# Surface exhaustion time in a static developer puddle

**Lecturer:** A fully deprotected KrF resist dissolves at $R$ = 1 µm/s in 0.26 N tetramethylammonium hydroxide (TMAH), so the initial hydroxide concentration is $c_0$ = 0.26 mol/L. Here are two rounded readings, made for the exercise. At $t_1$ = 0.5 s after contact, the concentration is 0.099 mol/L at the surface and 0.200 mol/L at height $h$ = 30 µm. They have independent standard errors $\sigma$ = 0.002 mol/L; treat the other inputs as error-free. Find the diffusion coefficient $D$, the hydroxide $s$ consumed per volume of dissolved resist, and the time $t^*$ at which the surface runs out.

**Student:** From two readings? Not without a model.

**Lecturer:** Take an unstirred puddle filling $x>0$, a surface fixed at $x=0$, constant $D$, no bulk reaction, and a constant consumption flux $J=sR$:

$$\partial_t c=D\,\partial_x^2c,\qquad D\,\partial_xc\big|_{x=0}=J,\qquad c(x,0)=c(\infty,t)=c_0.$$

The flux toward the resist, $D\,\partial_xc$, also obeys the diffusion equation. It starts at zero and equals $J$ at the surface, so it is $J\operatorname{erfc}z$, with $z=x/(2\sqrt{Dt})$. Integrating inward from infinity gives

$$c=c_0-2J\sqrt{\frac{t}{\pi D}}\;g(z),\qquad g(z)=e^{-z^2}-\sqrt\pi\,z\operatorname{erfc}z.$$

Since $g(0)=1$, the surface concentration reaches zero at

$$t^*=\frac{\pi Dc_0^2}{4J^2}.$$

**Student:** But the surface reading fixes just $J/\sqrt D$. It cannot separate consumption from transport.

**Lecturer:** That combination suffices for $t^*$. Call the measured deficits $u_0=c_0-c(0,t_1)$ and $u_h=c_0-c(h,t_1)$. Then $t^*=t_1(c_0/u_0)^2$ = 1.30 s. For the separation, use the ratio

$$\frac{u_h}{u_0}=g(z_1),\qquad z_1=\frac{h}{2\sqrt{Dt_1}}.$$

**Student:** That could have several roots.

**Lecturer:** No: $g'=-\sqrt\pi\operatorname{erfc}z<0$, so $g$ falls monotonically from 1 to 0. Our ratio 0.373 gives $z_1$ = 0.478, and

$$D=\frac{h^2}{4z_1^2t_1},\qquad s=\frac{u_0}{2R}\sqrt{\frac{\pi D}{t_1}}.$$

The model's parameters are therefore $D$ = 1.97 × 10⁻⁹ m²/s and $s$ = 8.95 mol/L.

**Student:** I distrust three figures from those readings.

**Lecturer:** Then propagate the errors to first order. Write $\epsilon_0=\delta u_0/u_0$ and $\epsilon_h=\delta u_h/u_h$, and define $k=-z_1g'(z_1)/g(z_1)$ = 1.13. The ratio equation gives $\epsilon_h-\epsilon_0=-k\,\delta z_1/z_1$, hence

$$\frac{\delta D}{D}=\frac2k(\epsilon_h-\epsilon_0),\qquad \frac{\delta s}{s}=\Big(1-\frac1k\Big)\epsilon_0+\frac{\epsilon_h}{k}.$$

The independent errors $\epsilon_0$ and $\epsilon_h$ have standard deviations $\sigma/u_0$ = 1.2% and $\sigma/u_h$ = 3.3%. Adding their contributions in quadrature gives 6.3% for $D$ and 2.9% for $s$.

**Student:** Then $t^*\propto D/s^2$ is worse than either: quadrature gives 8.6%.

**Lecturer:** You treated $D$ and $s$ as independent, but they share the readings. Combine before squaring:

$$\frac{\delta t^*}{t^*}=\frac{\delta D}{D}-2\frac{\delta s}{s}=-2\epsilon_0.$$

The upper reading cancels. The relative standard error is $2\sigma/u_0$ = 2.5%, smaller than that of either parameter, so $t^*$ = 1.30 ± 0.03 s.

**Student:** And the resist dissolves at full speed until the hydroxide is gone?

**Lecturer:** That is our premise, and it requires a film at least $Rt^*$ = 1.30 µm thick. Two readings fitted by two parameters do not test it. What follows from the model is that the constant flux cannot outlast $t^*$: afterwards it would require a negative surface concentration.

The hydroxide concentration $c$ is plotted against the height $x$ at three times, for the fitted $D$ = 1.97 × 10⁻⁹ m²/s and $s$ = 8.95 mol/L. Every profile leaves the surface with the same slope $J/D$, while the deficit deepens and widens as $\sqrt t$. The profile at $t_1$ = 0.5 s passes through both readings by construction, and the one at $t^*$ = 1.30 s reaches zero at the surface.

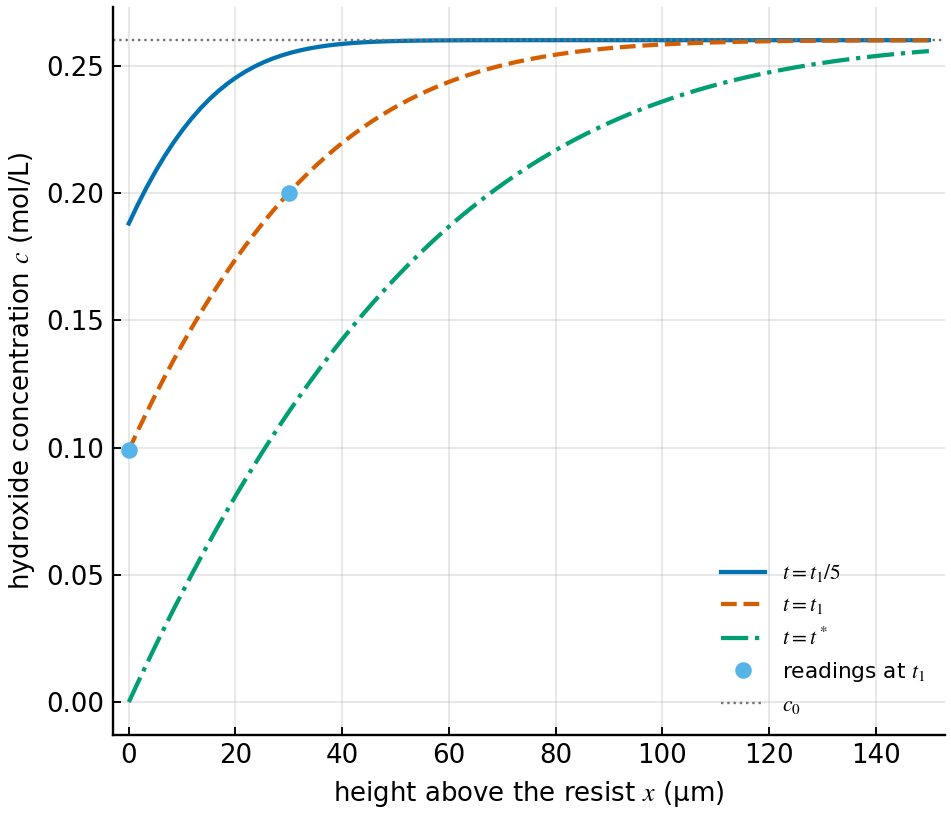

